Dear colleague,

When the grains of a polycrystalline film grow during an anneal, the film loses the boundaries along which its dopant diffuses, and its effective diffusivity falls with time. In the eight problems below I derive for you the time integral of that diffusivity, the diffusion budget, and apply it to phosphorus in a model of a polycrystalline silicon-germanium gate. I work from five premises.

1. The film occupies $0\le z\le H$, with its top at $z=0$ and the gate oxide at $z=H$. Neither face lets dopant through.
2. The grains are columns that span the film and have the same lateral size $L$ at every depth. Their boundaries are vertical slabs of width $\delta\ll L$. The grain pattern keeps its shape as it coarsens.
3. The dopant is dissolved and obeys Fick's law, with diffusivity $D_l$ in the lattice of the grains and $D_b$ in the boundaries. Neither depends on concentration.
4. At each depth, grains and boundaries are in local equilibrium: $c_b=s\,c_g$. Here $c_b$ and $c_g$ count atoms per unit volume of boundary and of grain, and the segregation coefficient $s\ge1$ is independent of concentration.
5. The grains grow according to $L^2=L_0^2+Kt$ with $K>0$. The anneal is isothermal, with $K$, $s$, $\delta$, $D_l$ and $D_b$ constant. It ends at the time $t_f$, when the grain size is $L_f$.

## Problem 1. How much of the film is boundary?

Find the volume fraction $f$ of the boundaries for square columns, for hexagonal columns and for a general pattern of fixed shape.

**Solution.** Cut the film horizontally. A square grain of side $L$ has area $L^2$ and perimeter $4L$. Each wall is shared by two grains, so the boundary length per unit area is $2L/L^2=2/L$.

A regular hexagon with distance $L$ between opposite sides has side $L/\sqrt3$, half-perimeter $\sqrt3\,L$ and area $\sqrt3\,L^2/2$. Its boundary length per unit area is again $2/L$.

In any pattern of fixed shape, lengths scale as $L$ and areas as $L^2$. The boundary length per unit area is therefore $q/L$, with a constant $q$ that is fixed by the shape and is the same for both examples. Multiplying by the width gives

$$f=\frac{q\delta}{L}. \tag{1}$$

This counts the overlaps at the junctions twice. For squares, the fraction without double counting is $1-(1-\delta/L)^2=(2\delta/L)(1-\delta/2L)$, so (1) omits a relative correction $\delta/2L$. I adopt (1) from here on. Because the walls are vertical, $f$ is also the boundaries' share of a horizontal cross-section.

## Problem 2. The effective diffusivity

Let $C(z,t)$ be the dopant concentration averaged over a horizontal plane. Find the equation that it obeys while the grains grow, and the conditions under which the diffusivity reduces to $qs\delta D_b/L$.

**Solution.** By premise 4 the average concentration is

$$C=(1-f)c_g+fc_b=(1-f+sf)\,c_g .$$

Grains and boundaries conduct in parallel along $z$, so their fluxes add with the weights of their cross-sections:

$$J=-(1-f)D_l\frac{\partial c_g}{\partial z}-fD_b\frac{\partial c_b}{\partial z}=-\left[(1-f)D_l+sfD_b\right]\frac{\partial c_g}{\partial z}.$$

Since $f$ does not depend on $z$, we can replace the gradient of $c_g$ by that of $C$. This gives $J=-D_{\rm eff}\,\partial C/\partial z$ with

$$D_{\rm eff}=\frac{(1-f)D_l+sfD_b}{1-f+sf}. \tag{2}$$

A vertical wall that moves sideways exchanges dopant with the grains at the same depth and carries none along $z$. The conservation law $\partial C/\partial t=-\partial J/\partial z$ thus holds during grain growth, and

$$\frac{\partial C}{\partial t}=D_{\rm eff}(t)\,\frac{\partial^2C}{\partial z^2}. \tag{3}$$

Now define

$$A=qs\delta D_b,\qquad \ell=q(s-1)\delta,\qquad \eta=\frac{D_lL}{A}.$$

The constant $A$ has the dimension of volume per time, $\ell$ is a length, and $\eta$ is a pure number. With (1) we have $sfD_b=A/L$ and $1-f+sf=1+\ell/L$, so (2) becomes

$$D_{\rm eff}=\frac{A}{L}\;\frac{1+(1-f)\eta}{1+\ell/L}. \tag{4}$$

You can read two conditions from (4). If $\eta\ll1$, the boundaries carry nearly all the flux. If $\ell/L\ll1$, the excess dopant stored in them is a small part of the total. I call transport *boundary-dominated* when both hold, and then

$$D_{\rm eff}=\frac{A}{L}=\frac{qs\delta D_b}{L}. \tag{5}$$

## Problem 3. Why the time integral decides the profile

Show that the anneal enters the solution of (3) through a single number. Then find the concentration at the oxide when a dose $Q$ per unit area starts as a thin sheet just inside the top face.

**Solution.** Define the diffusion budget

$$B(t)=\int_0^t D_{\rm eff}(t')\,dt', \tag{6}$$

which has the dimension of an area. Since $D_{\rm eff}>0$, the budget increases with $t$ and can replace it as the independent variable. The chain rule gives $\partial/\partial t=D_{\rm eff}\,\partial/\partial B$, and (3) turns into

$$\frac{\partial C}{\partial B}=\frac{\partial^2C}{\partial z^2},$$

with $\partial C/\partial z=0$ at both faces. Neither the equation nor the boundary conditions contain the history of $D_{\rm eff}$. Two anneals with equal budgets therefore turn the same initial profile into the same final profile.

The modes that satisfy the boundary conditions are $\cos(n\pi z/H)$, and each decays as $\exp(-n^2\pi^2B/H^2)$. The initial sheet has the Fourier coefficient $Q/H$ for $n=0$ and $2Q/H$ for each $n\ge1$. Hence

$$C=\frac{Q}{H}\left[1+2\sum_{n=1}^{\infty}\cos\frac{n\pi z}{H}\;e^{-n^2\theta}\right],\qquad \theta=\frac{\pi^2B}{H^2}. \tag{7}$$

Let $u$ be the concentration at the oxide divided by the uniform value $Q/H$. Setting $z=H$ gives

$$u=1+2\sum_{n=1}^{\infty}(-1)^n e^{-n^2\theta}. \tag{8}$$

For $\theta>0$, Jacobi's triple product identity rewrites this as

$$u=\prod_{n=1}^{\infty}\left(1-e^{-2n\theta}\right)\left(1-e^{-(2n-1)\theta}\right)^2 .$$

Every factor is positive and increases with $\theta$, so $u$ rises monotonically from 0 to 1. Any target value that you set between these limits corresponds to one budget.

## Problem 4. The budget of a film with growing grains

Evaluate (6) at the end of the anneal for boundary-dominated transport.

**Solution.** Use the grain size as the variable of integration. Differentiating the growth law gives $2L\,dL=K\,dt$, so that

$$dB=\frac{A}{L}\,\frac{2L}{K}\,dL=2\frac{A}{K}\,dL. \tag{9}$$

The diffusivity falls as $1/L$, while the time spent on each increment of grain size rises as $L$. The two factors cancel, and equal increments of grain size add equal amounts to the budget. Integrating from $L_0$ to $L_f$ gives the central result:

$$\boxed{\,B=\int_0^{t_f}D_{\rm eff}\,dt=\frac{2qs\delta D_b\,(L_f-L_0)}{K}\,} \tag{10}$$

with $L_f=\sqrt{L_0^2+Kt_f}$. It holds under premises 1 to 5, with $\eta\ll1$ and $\ell/L\ll1$ throughout the anneal.

The derivation allows one extension. Suppose that $A$ and $K$ vary in time, as during a temperature ramp, and that the growth law is $d(L^2)/dt=K(t)$. Equation (9) is unchanged, so (10), written with the final size actually reached, still holds if the ratio $A/K$ stays constant.

## Problem 5. Which grain size should you use?

Compare (10) with the estimates obtained by freezing the grain size at its initial or its final value. Find the behaviour at short and long times, and the time needed to reach a prescribed budget.

**Solution.** The growth law factorises as $Kt_f=(L_f-L_0)(L_f+L_0)$. Eliminating $K$ from (10) gives

$$B=\frac{A\,t_f}{(L_0+L_f)/2}. \tag{11}$$

The film accumulates the same budget as one whose grains are fixed at the arithmetic mean of the initial and final sizes. If you determine $B$ by fitting (7) to a depth profile and measure both grain sizes, (11) gives you $A=B(L_0+L_f)/2t_f$. The four factors of $A$ enter (10) as a product, so such a fit does not separate them.

The two frozen-grain estimates are $B_{\rm ini}=At_f/L_0$ and $B_{\rm fin}=At_f/L_f$. From (11),

$$\frac1B=\frac12\left(\frac1{B_{\rm ini}}+\frac1{B_{\rm fin}}\right).$$

The budget is their harmonic mean, and since $L_f>L_0$ it satisfies $B_{\rm fin}<B<B_{\rm ini}$.

For $Kt_f\ll L_0^2$, expanding the square root in (10) gives

$$B=\frac{At_f}{L_0}\left(1-\frac{Kt_f}{4L_0^2}+\dots\right),$$

which returns the fixed-grain value as $K\to0$. For $Kt_f\gg L_0^2$ the leading term is $B=2\sqrt{A^2t_f/K}$. The diffusion length $\sqrt B$ thus passes from growth as $t_f^{1/2}$ to growth as $t_f^{1/4}$, provided that the premises of (10) hold that long.

To reach a prescribed budget $B_{\rm req}$, the grains must by (10) grow to $L_{\rm req}=L_0+\tfrac{1}{2}KB_{\rm req}/A$. Inserting this into $t=(L^2-L_0^2)/K$ yields

$$t_{\rm req}=\frac{L_0B_{\rm req}}{A}+\frac{KB_{\rm req}^2}{4A^2}. \tag{12}$$

The first term is the time that you would need with fixed grains. The second is the additional time caused by grain growth, and it is quadratic in the budget.

## Problem 6. Lattice diffusion and storage in the boundaries

Integrate the full diffusivity (2), and bound the ratio of the resulting budget $B_{\rm full}$ to the budget $B$ of (10).

**Solution.** Multiply the numerator and denominator of (2) by $L$ and use $q\delta+\ell=qs\delta$:

$$D_{\rm eff}=\frac{(L-q\delta)D_l+qs\delta D_b}{L+\ell}=D_l+\frac{qs\delta\,(D_b-D_l)}{L+\ell}.$$

The first term integrates to $D_lt_f$. In the second, substitute $dt=2L\,dL/K$ and write $L/(L+\ell)=1-\ell/(L+\ell)$. The result is

$$B_{\rm full}=D_lt_f+\frac{2qs\delta\,(D_b-D_l)}{K}\left[L_f-L_0-\ell\ln\frac{L_f+\ell}{L_0+\ell}\right]. \tag{13}$$

Setting $D_l=0$ and dropping the term in $\ell$ recovers (10).

For the bounds, return to (4). During the anneal its numerator $1+(1-f)\eta$ lies between 1 and $1+D_lL_f/A$, and its denominator lies between 1 and $1+\ell/L_0$. These limits do not depend on time, so they carry over to the integral:

$$\frac{1}{1+\ell/L_0}\le\frac{B_{\rm full}}{B}\le1+\frac{D_lL_f}{A}. \tag{14}$$

Storage in the boundaries lowers the budget, and lattice diffusion raises it. You should check the storage condition at the start of the anneal, where $\ell/L$ is largest, and the flux condition at the end, where $\eta$ is largest.

## Problem 7. Is local equilibrium compatible with boundary dominance?

Premise 4 needs lattice diffusion to be fast across a grain, whereas (5) needs it to contribute little along the film's thickness. Find the range of $D_l$ that meets both demands for square columns.

**Solution.** Take a grain whose interior has side $a=L-\delta$, and hold the concentration at its walls fixed. A lateral deviation from the wall value is a sum of modes $\sin(j\pi x/a)\sin(k\pi y/a)$ with positive integers $j$ and $k$. These decay at the rates $(j^2+k^2)\pi^2D_l/a^2$. The slowest has $j=k=1$, and since $a<L$ its decay time is less than

$$\tau_x=\frac{L^2}{2\pi^2D_l}.$$

I take as the criterion for local equilibrium that this exchange time be short compared with the times over which the depth profile and the grain size change. The mode $n=1$ of (7) decays with the time constant $\tau_z=H^2L/\pi^2A$, and mode $n$ with $\tau_z/n^2$. The grain size changes on the time scale $\tau_g=L/(dL/dt)=2L^2/K$. For the late profile, in which the mode $n=1$ is the leading departure from uniformity, the criterion reads

$$\frac{\tau_x}{\tau_z}=\frac{AL}{2H^2D_l}\ll1,\qquad \frac{\tau_x}{\tau_g}=\frac{K}{4\pi^2D_l}\ll1. \tag{15}$$

Combining the first of these with $\eta\ll1$ gives the range

$$\frac{AL}{2H^2}\ll D_l\ll\frac{A}{L}.$$

The ratio of its lower to its upper limit is $L^2/2H^2$. The two demands are therefore compatible when the columns are slender, $L\ll H$, provided that $D_l$ also satisfies the second condition in (15).

## Problem 8. Phosphorus in a polycrystalline silicon-germanium gate

A gate of thickness 200 nm receives a phosphorus dose of 2 × 10¹⁵ cm⁻² as a thin sheet at its top. It is capped and then annealed for 1200 s. Describe it by premises 1 to 5 with square columns and the assumed parameters in the table. The germanium fraction and the anneal temperature enter through these parameters, and all the results below belong to this model gate.

| Parameter | Assumed value |
|---|---|
| Geometric factor $q$ | 2 |
| Boundary width $\delta$ | 0.5 nm |
| Segregation coefficient $s$ | 2 |
| Boundary diffusivity $D_b$ | 5 × 10⁻¹³ cm²/s |
| Lattice diffusivity $D_l$ | 3 × 10⁻¹⁵ cm²/s |
| Initial grain size $L_0$ | 10 nm |
| Growth constant $K$ | 0.25 nm²/s |

(a) Find the budget and the phosphorus concentration at the oxide, and compare them with the frozen-grain estimates.

(b) Find the anneal time at which the concentration at the oxide reaches a fraction 0.9 of the uniform value.

(c) Check the conditions of the derivation, and repeat the calculation with the full budget (13).

**Solution.** (a) The transport constant is $A$ = 100 nm³/s. The grains grow to $L_f$ = 20 nm, so the diffusivity (5) falls from 1.00 × 10⁻¹³ cm²/s to 5.00 × 10⁻¹⁴ cm²/s. Equation (10) gives

$B$ = 8000 nm²,

which corresponds to a diffusion length $\sqrt B$ of 89.4 nm and to $\theta$ = 1.97. The uniform concentration is $Q/H$ = 1.00 × 10²⁰ cm⁻³. Equation (8) then gives the following values.

| Treatment of the grains | Budget (nm²) | $u$ | $C$ at the oxide (cm⁻³) |
|---|---|---|---|
| Frozen at $L_0$ | 12000 | 0.896 | 8.96 × 10¹⁹ |
| Growing, equation (10) | 8000 | 0.723 | 7.23 × 10¹⁹ |
| Frozen at $L_f$ | 6000 | 0.550 | 5.50 × 10¹⁹ |

If you used the grain size measured before the anneal, you would overestimate the budget by 50 %. With the size measured afterwards, you would underestimate it by 25 %.

(b) Solving (8) for $u$ = 0.9 gives $\theta$ = 3.00, and hence $B_{\rm req}$ = 1.21 × 10⁴ nm². In (12), the fixed-grain term is 1210 s and the growth term is 921 s. Their sum is $t_{\rm req}$ = 2140 s, by which time the grains have reached $L_{\rm req}$ = 25.2 nm.

(c) I evaluate each ratio where it is largest during the longer of the two anneals, that of part (b).

| Condition | Ratio | Value |
|---|---|---|
| Thin boundaries | $\delta/2L_0$ | 0.025 |
| Little storage in the boundaries | $\ell/L_0$ | 0.10 |
| Little flux through the lattice | $D_lL_{\rm req}/A$ | 0.076 |
| Exchange faster than the profile | $\tau_x/\tau_z$ at $L_{\rm req}$ | 0.10 |
| Exchange faster than growth | $\tau_x/\tau_g$ | 0.021 |

Each ratio is below 1/8. At the end of the anneal of part (a), the term $n=1$ of (8) has the magnitude 0.278 and the term $n=2$ has the magnitude 7.4 × 10⁻⁴. The mode $n=1$ is thus the leading departure from uniformity, as (15) supposes.

For the anneal of part (a), the bounds (14) place $B_{\rm full}/B$ between 0.909 and 1.06. Storage alone, found by setting $D_l=0$ in (13), lowers the budget by 6.5 % of $B$. Lattice diffusion then adds back 3.9 % of $B$. With both included, $B_{\rm full}$ = 7800 nm² and $u$ = 0.709. Solving (13) for the budget of part (b) gives an anneal time of 2170 s, which differs from the result of (12) by 1.4 %.

For this model gate, then, the boundary-dominated budget (10) tells you to anneal for 2140 s to bring the phosphorus concentration at the oxide to 9.00 × 10¹⁹ cm⁻³. That is 1.76 times as long as the same gate would need if its grains kept their initial size.

The budget is plotted below against the anneal time for this gate, with $A$ = 100 nm³/s, $L_0$ = 10 nm and $K$ = 0.25 nm²/s held fixed. You can see the curve of (10) bend away from the straight line for grains frozen at $L_0$, so that it reaches $B_{\rm req}$ at 2140 s instead of 1210 s, while it stays above the estimate that uses the final grain size of each anneal. The full budget (13) lies only slightly below it.

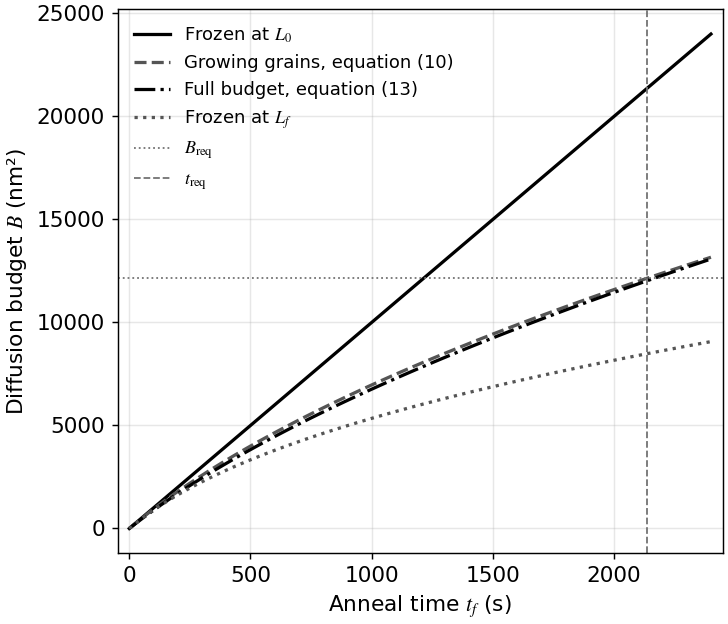

